# Appendix A. Young's orthogonal and seminormal forms

## A.1 Premises and conventions

The symmetric group $S_n$ consists of the permutations of $1,\dots,n$, multiplied from right to left. The transposition of $p$ and $q$ is written $(p,q)$. Conjugation by a permutation $\pi$ relabels its entries:

$$\pi\,(p,q)\,\pi^{-1}=\bigl(\pi(p),\pi(q)\bigr). \tag{A1}$$

The adjacent transpositions $s_k=(k,k+1)$, with $1\le k\le n-1$, generate $S_n$, so a representation is fixed by their matrices.

Representations are taken to be complex, finite-dimensional and unitary, and the same symbol denotes a group element and its operator. A transposition is unitary and is its own inverse; it is therefore Hermitian. Each column of a matrix holds the components of the image of one basis vector.

A partition $\lambda=[\lambda_1,\lambda_2,\dots]$ of $n$, with $\lambda_1\ge\lambda_2\ge\dots$, is identified with a diagram of left-aligned rows, row $i$ having $\lambda_i$ boxes. Rows are numbered downwards and columns to the right. The **content** of the box in row $i$ and column $j$ is

$$c=j-i .$$

A **standard tableau** $T$ of shape $\lambda$ is a filling of the boxes with $1,\dots,n$ that increases along each row and down each column. The content of the box holding $k$ is $c_T(k)$, and the **axial distance** from $k$ to $k+1$ is the signed integer

$$\rho=c_T(k+1)-c_T(k). \tag{A2}$$

A permutation acts on a tableau by replacing each entry $p$ with $\pi(p)$. For a given $k$, the tableau $T'=s_kT$ is $T$ with $k$ and $k+1$ swapped; it need not be standard. The reference tableau $T_0$ has $1,\dots,\lambda_1$ in its first row, the next $\lambda_2$ numbers in its second row, and so on.

Two classical theorems are taken as premises.

1. **Young's classification.** The inequivalent irreducible representations $V^\lambda$ of $S_n$ are labelled by the partitions of $n$. For a fixed tableau of shape $\lambda$, let $P$ be the sum of all permutations that preserve each row, and $Q$ the sum of all permutations that preserve each column, each multiplied by its sign. Then $V^\lambda$ is equivalent to the span of the elements $\pi PQ$, $\pi\in S_n$, of the group algebra, on which the group acts by left multiplication.

2. **The branching rule.** Under the subgroup $S_{n-1}$ that fixes $n$, the space $V^\lambda$ is the direct sum of the $V^\mu$ whose diagrams $\mu$ arise from $\lambda$ by removal of one box, each occurring once.

## A.2 The Young–Yamanouchi basis

The summands in the branching rule are mutually orthogonal. Indeed, by unitarity the orthogonal projector onto one of them commutes with $S_{n-1}$. Applied to another summand, it is an intertwining map between inequivalent irreducible representations, and it vanishes by Schur's lemma.

Each summand splits in the same way under $S_{n-2}$, and the process continues down to $S_1$, whose irreducible representation is one-dimensional. The space $V^\lambda$ is thereby decomposed into orthogonal lines, one for each chain of diagrams

$$\lambda^{(1)}\subset\lambda^{(2)}\subset\dots\subset\lambda^{(n)}=\lambda$$

in which $\lambda^{(k)}$ has $k$ boxes. Writing $k$ in the box added at step $k$ gives a standard tableau. Conversely, the entries $1,\dots,k$ of a standard tableau occupy a diagram for each $k$, so chains and standard tableaux correspond one to one.

A unit vector $|T\rangle$ chosen on each line gives the orthonormal **Young–Yamanouchi basis**. By construction, for every $k$ the vector $|T\rangle$ lies in a subspace that carries the representation $V^{\lambda^{(k)}}$ of $S_k$. The phases of the vectors are left open until Section A.5.

## A.3 Contents as eigenvalues

Consider the sum of all transpositions,

$$C_n=\sum_{1\le p<q\le n}(p,q).$$

By (A1), conjugation permutes its terms, so $C_n$ commutes with every permutation. Its action on the spanning elements of $V^\lambda$ is therefore

$$C_n\,\pi PQ=\pi\,PC_nQ=\pi\sum_{\tau}P\tau Q ,$$

where $\tau=(p,q)$ runs over the transpositions. There are three cases, according to the positions of $p$ and $q$ in the tableau that defines $P$ and $Q$.

- If $p$ and $q$ share a row, then $P\tau=P$, and the term is $PQ$.
- If they share a column, then $\tau Q=-Q$, and the term is $-PQ$.
- If they share neither, call $p$ the entry in the higher row. The box in the row of $p$ and the column of $q$ lies above $q$ and so belongs to the diagram. Let $r$ be its entry. Then $P(p,r)=P$ and $(q,r)Q=-Q$, while (A1) gives $(p,r)\tau=\tau(q,r)$.

In the third case it follows that

$$P\tau Q=P(p,r)\tau Q=P\tau(q,r)Q=-P\tau Q ,$$

so the term vanishes. Hence $C_n$ acts on $V^\lambda$ as the number of pairs of boxes sharing a row minus the number of pairs sharing a column. The box in row $i$ and column $j$ has $j-1$ boxes to its left and $i-1$ above it. Counting each pair at its right or lower member gives

$$C_n\big|_{V^\lambda}=\sum_{\text{boxes of }\lambda}\bigl[(j-1)-(i-1)\bigr]=\sum_{\text{boxes of }\lambda}c . \tag{A3}$$

The **Jucys–Murphy operators** are defined by $X_1=0$ and

$$X_k=C_k-C_{k-1}=\sum_{p=1}^{k-1}(p,k),\qquad 2\le k\le n,$$

with $C_1=0$. They are Hermitian, being sums of transpositions. Equation (A3), applied to the subgroup $S_k$, shows that $C_k$ multiplies $|T\rangle$ by the sum of the contents of $\lambda^{(k)}$. The diagrams $\lambda^{(k)}$ and $\lambda^{(k-1)}$ differ by the box holding $k$, so

$$X_k|T\rangle=c_T(k)\,|T\rangle . \tag{A4}$$

The list $c_T(1),\dots,c_T(n)$ determines $T$. Boxes of equal content form a diagonal of the diagram, so the list specifies which numbers lie on each diagonal. Their order is fixed as well, because a step down a diagonal is a step to the right followed by a step downwards, and both increase the entry. Consequently, a vector of $V^\lambda$ that satisfies the eigenvalue equations (A4) of $T$ for all $k$ is a multiple of $|T\rangle$.

## A.4 Action of an adjacent transposition

### Commutation relations

For $m<k$, the operator $X_m$ contains neither $k$ nor $k+1$. For $m>k+1$, conjugation by $s_k$ interchanges its terms $(k,m)$ and $(k+1,m)$ and leaves the others unchanged. Thus

$$s_kX_m=X_ms_k\qquad(m\ne k,\,k+1). \tag{A5}$$

For $m=k$, equation (A1) gives

$$s_kX_ks_k=\sum_{p=1}^{k-1}(p,k+1)=X_{k+1}-s_k .$$

Multiplying by $s_k$ on the left or on the right, and using $s_k^2=1$, we obtain

$$X_ks_k=s_kX_{k+1}-1,\qquad X_{k+1}s_k=s_kX_k+1 . \tag{A6}$$

### The diagonal element

Fix $T$ and $k$, and abbreviate $a=c_T(k)$ and $b=c_T(k+1)$, so that $\rho=b-a$. Take the expectation value of the first relation (A6) in $|T\rangle$, letting the Hermitian operator $X_k$ act to the left:

$$a\,\langle T|s_k|T\rangle=b\,\langle T|s_k|T\rangle-1 .$$

This equation excludes $\rho=0$ and yields

$$\langle T|s_k|T\rangle=\frac1\rho . \tag{A7}$$

### The remainder

The part of $s_k|T\rangle$ orthogonal to $|T\rangle$ is

$$|w\rangle=\Bigl(s_k-\frac1\rho\Bigr)|T\rangle .$$

Its squared norm follows from $s_k^\dagger=s_k$, $s_k^2=1$ and (A7):

$$\langle w|w\rangle=1-\frac{2}{\rho}\cdot\frac1\rho+\frac1{\rho^2}=1-\frac1{\rho^2}. \tag{A8}$$

By (A5), $X_m|w\rangle=c_T(m)|w\rangle$ for $m\ne k,k+1$. For the other two operators, (A6) together with $\rho+a=b$ gives

$$X_k|w\rangle=\Bigl(b\,s_k-1-\frac a\rho\Bigr)|T\rangle=b\,|w\rangle ,$$

$$X_{k+1}|w\rangle=\Bigl(a\,s_k+1-\frac b\rho\Bigr)|T\rangle=a\,|w\rangle . \tag{A9}$$

The vector $|w\rangle$ therefore obeys the eigenvalue equations of $|T\rangle$ with the contents of $k$ and $k+1$ interchanged.

### The possible positions of $k$ and $k+1$

Let $k$ stand in row $i$ and column $j$, and $k+1$ in row $i'$ and column $j'$. Then

$$\rho=(j'-j)-(i'-i).$$

If the two entries share a row or a column, their boxes are adjacent, since no integer lies between them. The arrangement $i'>i$, $j'>j$ is impossible, because the box in row $i$ and column $j'$ would need an entry strictly between $k$ and $k+1$. The arrangement $i'<i$, $j'<j$ is impossible too, because the box in row $i'$ and column $j$ would need an entry larger than $k+1$ and smaller than $k$. Four cases remain.

| Position of $k+1$ relative to $k$ | Axial distance | $T'$ |
|---|---|---|
| next box to the right | $\rho=1$ | not standard |
| next box below | $\rho=-1$ | not standard |
| lower row, column further left | $\rho\le-2$ | standard |
| higher row, column further right | $\rho\ge2$ | standard |

In the first two cases the swap breaks the order within a row or column. In the last two, $k$ and $k+1$ share no row or column, and every other entry is either smaller than both or larger than both, so the swap preserves all the required inequalities.

For $\rho=\pm1$, equation (A8) gives $|w\rangle=0$, so that $s_k|T\rangle=\pm|T\rangle$. For $|\rho|\ge2$, the eigenvalues of $|w\rangle$ are the contents of the standard tableau $T'$, and Section A.3 makes $|w\rangle$ a multiple of $|T'\rangle$. With (A8),

$$s_k|T\rangle=\frac1\rho|T\rangle+\beta\,|T'\rangle,\qquad |\beta|^2=1-\frac1{\rho^2}>0, \tag{A10}$$

where $\beta=\langle T'|s_k|T\rangle$.

## A.5 The phases and the orthogonal form

Each basis vector has one free phase but may belong to several pairs $T,T'$. A choice that makes all the coefficients $\beta$ positive at once is constructed by ordering the tableaux.

Call a pair of boxes in different rows an **inversion** of $T$ if the upper box holds the larger entry, and let $\ell(T)$ be the number of inversions. The reference tableau has $\ell(T_0)=0$. Swapping $k$ and $k+1$ reverses the order of the entries in their two boxes and preserves it in every other pair of boxes. By the table, a swap with $\rho\le-2$ creates one inversion, and a swap with $\rho\ge2$ removes one. We call these swaps **raising** and **lowering**. The reverse of a raising swap is a lowering swap, since $\rho$ changes sign between $T$ and $T'$.

If a standard tableau has no $k$ for which $k+1$ stands in a higher row than $k$, its rows are filled in succession, and it is $T_0$. Every other standard tableau admits a lowering swap. It can therefore be reached from $T_0$ by $\ell(T)$ raising swaps through standard tableaux.

Let $\pi_T$ be the unique permutation with $\pi_TT_0=T$, and define

$$A_T=\langle T|\pi_T|T_0\rangle .$$

This definition does not refer to any sequence of swaps. We show by induction on $\ell(T)$ that

$$\pi_T|T_0\rangle=A_T|T\rangle+\sum_{\ell(U)<\ell(T)}\alpha_{UT}\,|U\rangle,\qquad A_T\neq0, \tag{A11}$$

where $U$ runs over standard tableaux and the $\alpha_{UT}$ are numbers.

For $T=T_0$ the statement holds with $A_{T_0}=1$. Suppose it holds for $T$, and let $T'=s_kT$ arise by a raising swap. Then $\pi_{T'}=s_k\pi_T$, so we apply $s_k$ to (A11). By Section A.4, $s_k$ increases the inversion number of a basis vector by at most one. The terms in the sum thus produce vectors with at most $\ell(T)$ inversions. The leading term produces $(A_T/\rho)|T\rangle$, which has $\ell(T)$ inversions, and $\beta A_T|T'\rangle$, which has $\ell(T)+1$. Hence (A11) holds for $T'$, with

$$A_{T'}=\beta\,A_T\ne0 . \tag{A12}$$

This completes the induction and establishes (A12) for every raising swap.

Now fix $|T_0\rangle$, and choose the phase of each other vector $|T\rangle$ so that the nonzero number $A_T$ is positive. Then $\beta=A_{T'}/A_T$ is positive for every raising swap. The coefficient of the reverse swap is its complex conjugate, because $s_k$ is Hermitian, and so has the same positive value. Equation (A10) becomes **Young's orthogonal form**:

$$\boxed{\;s_k|T\rangle=\frac1\rho\,|T\rangle+\sqrt{1-\frac1{\rho^2}}\;|T'\rangle\;} \tag{A13}$$

The second term is absent when $T'$ is not standard, which is the case $\rho=\pm1$. Conversely, positive coefficients $\beta$ imply positive $A_T$ through (A12), so (A13) fixes the basis up to one common phase.

The matrix of $s_k$ consists of diagonal entries $\pm1$ and, for each ordered pair of standard tableaux $(T,T')$, a block

$$\begin{pmatrix}1/\rho&\sqrt{1-1/\rho^2}\\[2pt] \sqrt{1-1/\rho^2}&-1/\rho\end{pmatrix},$$

with $\rho$ evaluated in $T$. These matrices are real and orthogonal. Since the $s_k$ generate the group, every permutation $\pi$ is represented by a real orthogonal matrix $O(\pi)$.

## A.6 The seminormal form

Rescale the basis by positive factors, $v_T=N_T|T\rangle$. Equation (A13) turns into

$$s_kv_T=\frac1\rho\,v_T+b_{T'T}\,v_{T'},\qquad b_{T'T}=\frac{N_T}{N_{T'}}\sqrt{1-\frac1{\rho^2}} . \tag{A14}$$

The diagonal entries are unchanged. The scale factors cancel in the product of the two off-diagonal entries of a block:

$$b_{T'T}\,b_{TT'}=1-\frac1{\rho^2}. \tag{A15}$$

Choose $N_T=A_T$, which by (A11) makes $v_T$ the orthogonal projection of $\pi_T|T_0\rangle$ onto the line of $T$. For a raising swap, (A12) gives $A_T/A_{T'}=(1-1/\rho^2)^{-1/2}$, which cancels the square root in (A14). For a lowering swap the ratio is inverted, and the square root is squared. The result is **Young's seminormal form**:

$$\boxed{\;s_kv_T=\frac1\rho\,v_T+\begin{cases}v_{T'},&\rho\le-2,\\[2pt] \bigl(1-1/\rho^2\bigr)\,v_{T'},&\rho\ge2,\\[2pt] 0,&\rho=\pm1.\end{cases}\;} \tag{A16}$$

Since $\rho$ is an integer, all these entries are rational. Every permutation is therefore represented in this basis by a rational matrix $M(\pi)$.

Compared with the single off-diagonal entry of the orthogonal form (A13), the seminormal entry of (A16) is larger for a raising swap and smaller for a lowering swap, and by (A15) the orthogonal entry is the geometric mean of the two. The figure shows all three, together with the magnitude $1/|\rho|$ of the common diagonal entries, as continuous curves in $|\rho|$, of which only the integer values occur. The forms differ most at $|\rho|=2$, where the off-diagonal entries are $1$, $\sqrt3/2$ and $3/4$; as $|\rho|$ grows, both approach a plain exchange of the basis vectors of $T$ and $T'$.

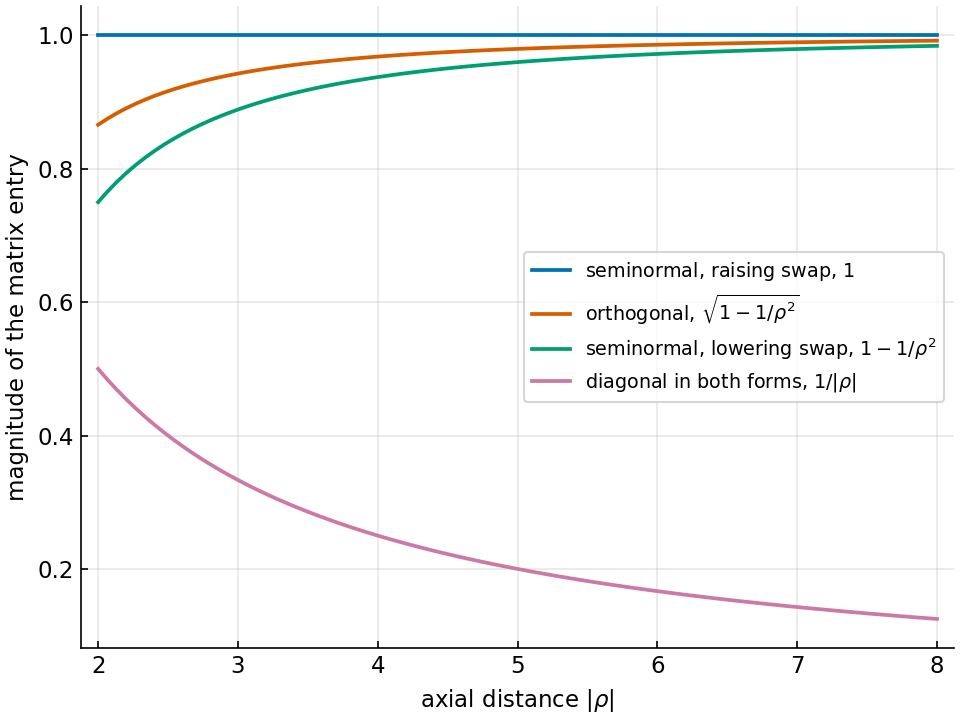

The norms of the $v_T$ have a closed form. For an inversion, let $d$ be the content of the upper box minus that of the lower box. A raising swap keeps the existing inversions and adds one with $d=-\rho\ge2$. By (A12) it multiplies $A_T^2$ by $1-1/d^2$. Starting from $A_{T_0}=1$, we find

$$\langle v_T|v_T\rangle=A_T^2=\prod_{\text{inversions of }T}\Bigl(1-\frac1{d^2}\Bigr). \tag{A17}$$

With the diagonal matrices $D=\operatorname{diag}(A_T)$ and $G=D^2$, the two forms are related by

$$M(\pi)=D^{-1}O(\pi)D,\qquad M(\pi)^{\mathsf T}\,G\,M(\pi)=G . \tag{A18}$$

The second equation follows from the first and $O^{\mathsf T}O=1$. A linear combination of permutations thus has the same eigenvalues in both forms, while scalar products of seminormal component vectors are taken with the rational metric $G$.

The product (A15) does not fix the two rational entries separately. For example, the choice $N_T^2=\prod(d+1)/(d-1)$, again over the inversions of $T$, gives $1-1/d$ for a raising swap and $1+1/d$ for a lowering swap in (A14). Both cases are then covered by $b_{T'T}=1+1/\rho$.

Equations (A13) and (A16) hold for every $n$ and every partition $\lambda$ under the premises of Section A.1.

## A.7 Illustration: singlets of the open four-site Heisenberg chain

Take four spins $\tfrac12$, with spin operators $\mathbf S_p$ in units of $\hbar$, and the model Hamiltonian

$$H=J\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_4), \tag{A19}$$

with an assumed antiferromagnetic coupling $J$ = 10 meV. The transposition $(p,q)$ exchanges the spin states of sites $p$ and $q$, which defines a unitary representation of $S_4$ on the 16 product states.

The operator $(\mathbf S_p+\mathbf S_q)^2=\tfrac32+2\,\mathbf S_p\cdot\mathbf S_q$ equals 2 on the symmetric triplet of the pair and 0 on its antisymmetric singlet. It therefore equals $(p,q)+1$, whence

$$\mathbf S_p\cdot\mathbf S_q=\tfrac12(p,q)-\tfrac14,\qquad H=\frac J2\,(s_1+s_2+s_3)-\frac{3J}4 . \tag{A20}$$

### The singlet space

Summing over the six pairs of sites gives the squared total spin,

$$\mathbf S_{\rm tot}^2=4\cdot\tfrac34+\sum_{p<q}\bigl[(p,q)-\tfrac12\bigr]=C_4 .$$

By (A3), $C_4$ has the values $6,2,0,-2,-6$ on the shapes $[4]$, $[3,1]$, $[2,2]$, $[2,1,1]$, $[1,1,1,1]$. The singlets therefore belong to $[2,2]$. There are six product states with total $S^z=0$ and four with $S^z=1$. Each multiplet of nonzero spin contributes one state to each set, which leaves two singlets. The shape $[2,2]$ has two standard tableaux,

$$T_0=\begin{array}{|c|c|}\hline1&2\\ \hline3&4\\ \hline\end{array}\,,\qquad T_1=\begin{array}{|c|c|}\hline1&3\\ \hline2&4\\ \hline\end{array}\,,$$

so the singlet space is a single copy of $V^{[2,2]}$.

| Tableau | Contents of $1,2,3,4$ | $\rho$ for $s_1$ | $\rho$ for $s_2$ | $\rho$ for $s_3$ |
|---|---|---|---|---|
| $T_0$ | $0,\,1,\,-1,\,0$ | $1$ | $-2$ | $1$ |
| $T_1$ | $0,\,-1,\,1,\,0$ | $-1$ | $2$ | $-1$ |

In the ordered basis $|T_0\rangle,|T_1\rangle$, equation (A13) gives

$$O(s_1)=O(s_3)=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad O(s_2)=\begin{pmatrix}-1/2&\sqrt3/2\\ \sqrt3/2&1/2\end{pmatrix}. \tag{A21}$$

The vector $|T_1\rangle$ is odd under both $s_1$ and $s_3$, so it is the product of singlets on the two outer bonds. We fix the common phase by writing

$$|T_1\rangle=\tfrac12\bigl(|{\uparrow\downarrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow\downarrow}\rangle+|{\downarrow\uparrow\downarrow\uparrow}\rangle\bigr).$$

The second column of $O(s_2)$ then gives $|T_0\rangle=(2/\sqrt3)(s_2-\tfrac12)|T_1\rangle$, that is,

$$|T_0\rangle=\frac1{\sqrt{12}}\bigl(2|{\uparrow\uparrow\downarrow\downarrow}\rangle+2|{\downarrow\downarrow\uparrow\uparrow}\rangle-|{\uparrow\downarrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow\downarrow}\rangle-|{\downarrow\uparrow\downarrow\uparrow}\rangle\bigr).$$

### Energies

The tableau $T_1$ has one inversion, with $d=2$. In the seminormal basis, (A16) and (A17) leave the matrices of $s_1$ and $s_3$ unchanged and give

$$M(s_2)=\begin{pmatrix}-1/2&3/4\\1&1/2\end{pmatrix},\qquad G=\begin{pmatrix}1&0\\0&3/4\end{pmatrix}.$$

Substitution in (A20) yields the singlet block in the two forms:

$$H_{\rm orth}=J\begin{pmatrix}0&\sqrt3/4\\ \sqrt3/4&-3/2\end{pmatrix},\qquad H_{\rm semi}=J\begin{pmatrix}0&3/8\\1/2&-3/2\end{pmatrix}. \tag{A22}$$

The off-diagonal product is $3J^2/16$ in both, in accordance with (A15), and they share the characteristic equation

$$E^2+\tfrac32JE-\tfrac3{16}J^2=0,\qquad E_\pm=\Bigl(-\frac34\pm\frac{\sqrt3}2\Bigr)J . \tag{A23}$$

For the assumed coupling, the singlet energies of the model are $E_-$ = −16.16 meV and $E_+$ = 1.160 meV, separated by $\sqrt3J$ = 17.32 meV. Numerical diagonalisation of (A19) on all 16 product states gives the lowest eigenvalue −16.16 meV, equal to $E_-$. The lower singlet is thus the ground state of the chain.

### Ground state

With $\theta=\pi/6$, the orthogonal block can be written as

$$H_{\rm orth}=-\frac{3J}4+\frac{\sqrt3J}2\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}.$$

The eigenvector of the last matrix with eigenvalue $-1$ is

$$|\psi_-\rangle=-\sin\frac\theta2\,|T_0\rangle+\cos\frac\theta2\,|T_1\rangle .$$

The weight of the product of bond singlets $|T_1\rangle$ is $\cos^2(\theta/2)=(2+\sqrt3)/4$ = 0.9330. In the seminormal basis, the first row of $H_{\rm semi}$ fixes the ratio of the components as $x_0/x_1=3J/(8E_-)$ = −0.2321. With the metric $G$, the weight is $\tfrac34x_1^2/(x_0^2+\tfrac34x_1^2)$ = 0.9330, the same value.

The matrices (A21) give the ground-state expectation values

$$\langle s_1\rangle=\langle s_3\rangle=-\cos\theta=-\frac{\sqrt3}2,\qquad \langle s_2\rangle=\frac12\cos\theta-\frac{\sqrt3}2\sin\theta=0 .$$

By (A20), the spin correlation on each outer bond is $-(1+\sqrt3)/4$ = −0.6830, and that on the middle bond is $-1/4$. The three correlations, summed and multiplied by $J$, give −16.16 meV, which is the ground-state energy $E_-$.